\section*{Carrier mobilities from one semi-implicit Poisson step}

The rate at which carriers screen a charge in a drift-diffusion run depends on their mobilities. This page derives the semi-implicit Poisson step, then inverts it: from the net charge left after one step in a Ge photodetector model we infer the electron and hole mobilities that the run used.

\subsection*{Premises and conventions}

The potential is $\psi$, the field is $\mathbf E=-\nabla\psi$, and $q>0$ is the elementary charge. Electrons and holes have densities $n,p$ and mobilities $\mu_n,\mu_p$. The fixed charge is $qN_{\rm f}$, so the net charge density is $\rho=q(p-n+N_{\rm f})$. The permittivity is $\varepsilon$. Diffusion is switched off, and the current follows the field locally and without delay:
\begin{equation}
\mathbf J=\sigma\mathbf E,\qquad \sigma=q(\mu_n n+\mu_p p).
\end{equation}
Generation and recombination create and remove carriers in pairs, so they cancel in the balance of net charge:
\begin{equation}
\frac{\partial\rho}{\partial t}=-\nabla\cdot(\sigma\mathbf E),\qquad
-\nabla\cdot(\varepsilon\nabla\psi)=\rho .
\end{equation}

\subsection*{The semi-implicit step}

Let the step be $\Delta t$. Keep $\sigma$ at its old value, but take the field at the new time. The predicted charge is
\begin{equation}
\rho_{\rm new}=\rho_{\rm old}+\Delta t\,\nabla\cdot(\sigma\nabla\psi_{\rm new}).
\end{equation}
Put this charge into Poisson's equation for $\psi_{\rm new}$ and move the drift term to the left:
\begin{equation}
-\nabla\cdot\big[(\varepsilon+\Delta t\,\sigma)\nabla\psi_{\rm new}\big]=\rho_{\rm old}.
\end{equation}
The unknown potential thus obeys a Poisson equation with an enlarged permittivity. The carrier update that follows must use the same $\sigma$ and the same $\psi_{\rm new}$; then the updated carriers carry exactly the predicted charge.

Define the screening factor $r$ and the dielectric relaxation time $\tau_d$ by
\begin{equation}
r=\frac{\varepsilon}{\varepsilon+\Delta t\,\sigma}=\frac{1}{1+\Delta t/\tau_d},\qquad \tau_d=\frac{\varepsilon}{\sigma}.
\end{equation}
Writing $\varepsilon=r(\varepsilon+\Delta t\,\sigma)$ in $\rho_{\rm new}=-\nabla\cdot(\varepsilon\nabla\psi_{\rm new})$ and applying the product rule gives
\begin{equation}
\rho_{\rm new}=r\,\rho_{\rm old}-(\varepsilon+\Delta t\,\sigma)\,\nabla\psi_{\rm new}\cdot\nabla r .
\end{equation}
Where $\varepsilon$ and $\sigma$ are uniform, $\nabla r=0$ and the charge is multiplied by $r$ at each point, whatever surrounds the region. At an interface between layers of different $r$, the second term can add charge of either sign. Readings of $r$ must therefore come from cells whose neighbours lie in the same layer.

\subsection*{What happened to the dielectric limit}

With the old field in place of the new one, a uniform region would give
\begin{equation}
\rho_{\rm new}=\left(1-\frac{\Delta t}{\tau_d}\right)\rho_{\rm old}.
\end{equation}
For constant $\tau_d$ the magnitude does not grow if and only if $\Delta t\le 2\tau_d$. This is the dielectric limit. The semi-implicit factor lies between 0 and 1 for every $\Delta t>0$ and $\sigma>0$, so the limit is gone.

The same holds in a layered device. Let $\psi=0$ at the contacts and let the normal derivative of $\psi$ vanish on the remaining surface. Multiply the semi-implicit equation by $\psi_{\rm new}$, integrate by parts, and express $\rho_{\rm old}$ through $\psi_{\rm old}$:
\begin{equation}
\int(\varepsilon+\Delta t\,\sigma)|\nabla\psi_{\rm new}|^2\,dV
=\int\varepsilon\,\nabla\psi_{\rm old}\cdot\nabla\psi_{\rm new}\,dV .
\end{equation}
Since $\sigma\ge0$, the left side is at least $\int\varepsilon|\nabla\psi_{\rm new}|^2dV$. The Cauchy--Schwarz inequality bounds the right side, and together they give
\begin{equation}
\int\varepsilon|\nabla\psi_{\rm new}|^2\,dV\le\int\varepsilon|\nabla\psi_{\rm old}|^2\,dV .
\end{equation}
The field energy cannot grow in any step, even if $\sigma$ changes from one step to the next.

Stability does not make a large step accurate. Over one step at constant $\tau_d$, the continuous equation multiplies the charge in a uniform region by $e^{-s}$, with $s=\Delta t/\tau_d$, and
\begin{equation}
\frac1{1+s}-e^{-s}=\frac{s^2}{2}+O(s^3).
\end{equation}
At a fixed total time $t$ divided into $m$ steps, $(1+t/(m\tau_d))^{-m}$ tends to $e^{-t/\tau_d}$ as $m\to\infty$.

\subsection*{The inverse problem}

The model detector has two Ge layers at 300 K. Both contain photocarrier pairs of density $P=$ 10¹⁷ cm$^{-3}$. Layer A is undoped, and its thermal carriers are left out of the model. Layer B has ionised donors of density $N=$ 2 × 10¹⁷ cm$^{-3}$, whose electrons add to the photocarriers. Hence
\begin{equation}
n_A=p_A=P,\qquad n_B=P+N,\qquad p_B=P .
\end{equation}
The run uses the same pair of mobilities in both layers and the static dielectric constant 16.2 (compiled value, Ioffe Institute).

At the start a small fixed charge, uniform within each layer, is added while $n$ and $p$ keep the values above. Thus $\sigma$ is uniform within each layer. After one step the log gives $R=\rho_{\rm new}/\rho_{\rm old}$ in an inner cell; the amount of added charge drops out. The readings below are made for this exercise and rounded to three decimals. Each row starts afresh from the same initial state.

\begin{center}
\begin{tabular}{lll}
Layer & $\Delta t$ (fs) & $R$\\ \hline
A & 20 & 0.528\\
B & 20 & 0.318\\
A (kept for a test) & 100 & 0.183
\end{tabular}
\end{center}

The task is to find $\mu_n$ and $\mu_p$ from the first two rows, with bounds on their errors. The third row then tests the model.

\subsection*{From charge ratios to mobilities}

In an inner cell $R=r$, so each reading gives
\begin{equation}
s=\frac{\Delta t}{\tau_d}=\frac1R-1 .
\end{equation}
The results are $s_A=$ 0.894 and $s_B=$ 2.14, or relaxation times of 22.4 fs in layer A and 9.33 fs in layer B. The step exceeds $2\tau_d$ in layer B. An update with the old field would multiply the charge there by −1.14: it would change sign and grow.

Insert the densities into $s=\Delta t\,\sigma/\varepsilon$, and let $K=\varepsilon/(q\Delta t)$ with the common step of the first two rows:
\begin{equation}
K s_A=P(\mu_n+\mu_p),\qquad
K s_B=(P+N)\mu_n+P\mu_p .
\end{equation}
Subtracting the first equation from the second leaves the donor electrons alone:
\begin{equation}
\mu_n=\frac{K(s_B-s_A)}{N},\qquad
\mu_p=\frac{K s_A}{P}-\mu_n .
\end{equation}
The determinant of the two equations is $-PN$. Without doping in layer B the two layers would repeat the same information, and the sum $\mu_n+\mu_p$ alone could be found.

The readings give $\mu_n=$ 2800 cm$^2$/(V\,s) and $\mu_p=$ 1200 cm$^2$/(V\,s). These are parameters of the model run, inferred from made-up data; they are not measured mobilities of germanium.

\subsection*{How errors carry through}

Rounding bounds the error of each reading by $\delta=$ 0.0005. Since $s=1/R-1$, to first order
\begin{equation}
|\delta s|\le\frac{\delta}{R^2}=(1+s)^2\delta .
\end{equation}
The photocarrier density is taken from the log with a relative error of at most 1\,\%, the same error in both layers. The donor density, the step and $\varepsilon$ are inputs of the run and are taken as exact. Differentiating the inversion gives
\begin{align}
\delta\mu_n&=\frac{K}{N}(\delta s_B-\delta s_A),\\
\delta\mu_p&=K\left[\left(\frac1P+\frac1N\right)\delta s_A-\frac{\delta s_B}{N}\right]
-(\mu_n+\mu_p)\frac{\delta P}{P}.
\end{align}
The signs of the two rounding errors are independent, so the worst case adds the magnitudes.

\begin{center}
\begin{tabular}{lll}
Source of error & Bound on $|\delta\mu_n|$ & Bound on $|\delta\mu_p|$\\
 & (cm$^2$/(V\,s)) & (cm$^2$/(V\,s))\\ \hline
Rounding of $R_A,R_B$ & 15 & 23\\
Density $P$ & 0 & 40\\
Sum & 15 & 63
\end{tabular}
\end{center}

The common density error cancels from $\mu_n$, because the difference between the layers contains the donor electrons alone. It enters $\mu_p$ multiplied by the sum of both mobilities. In this data set it outweighs rounding.

The linearisation can be checked by repeating the inversion with shifted readings. With $R_A+\delta$ and $R_B-\delta$, $\mu_n$ rises by 15.1 cm$^2$/(V\,s); the first-order bound is 15.1 cm$^2$/(V\,s).

\subsection*{Choosing the step for the reading}

For a fixed rounding error, the relative error of $s$, and hence of $\tau_d$, is bounded to first order by
\begin{equation}
\frac{|\delta s|}{s}\le\frac{(1+s)^2}{s}\,\delta=\left(s+2+\frac1s\right)\delta .
\end{equation}
The derivative of the bracket is $1-1/s^2$. The minimum is therefore at $s=1$, that is, at $\Delta t=\tau_d$, where $R=1/2$ and the factor is 4. A much shorter step changes the charge too little; a much longer one leaves too little charge to read.

The step of 20 fs lies between the two relaxation times, with factors of 4.01 in layer A and 4.61 in layer B. A step of 1 ps would be just as stable, but would raise the factor in layer A to 46.7. 

\subsection*{Testing the model with the third reading}

Let $c$ be the ratio of the third step to the first. The semi-implicit scheme predicts
\begin{equation}
R_C=\frac1{1+c\,s_A},\qquad |\delta R_C|\le c\,R_C^2\,|\delta s_A| .
\end{equation}
The prediction is 0.1828, with a propagated bound of 0.0003. The reading is 0.183, with its own rounding bound of 0.0005. Their difference lies within the sum of the two bounds, so the third row is consistent with the scheme.

It also rules out a tempting misreading. If $R$ were taken as $e^{-\Delta t/\tau}$, the first row would give
\begin{equation}
\tau=\frac{\Delta t}{\ln(1/R)}=\frac{\Delta t}{\ln(1+s)}>\tau_d ,
\end{equation}
because $\ln(1+s)<s$ for $s>0$. In layer A this yields 31.3 fs instead of 22.4 fs. The exponential law then predicts $R_A^{\,c}=$ 0.0410 for the third row, which misses the reading by more than the combined bounds. A charge ratio from a simulation must be inverted with the factor of the scheme that produced it.

The plot below shows both laws for the charge ratio after one step in layer A, with $\tau_d=$ 22.4 fs and $\tau=$ 31.3 fs held fixed, together with the two readings from that layer. Both curves pass through the reading at 20 fs, from which their times were found. At 100 fs the semi-implicit curve meets the reading, while the exponential lies well below it.

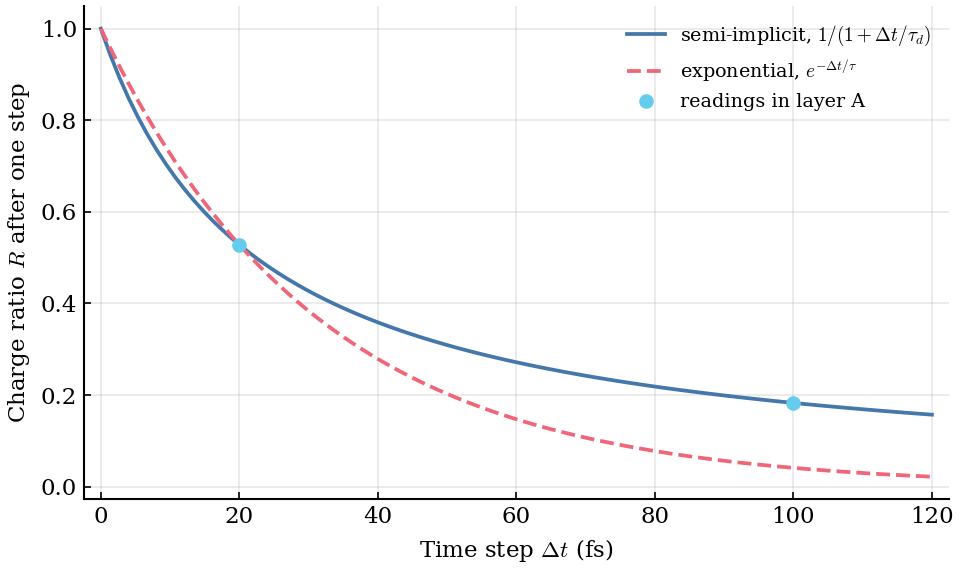

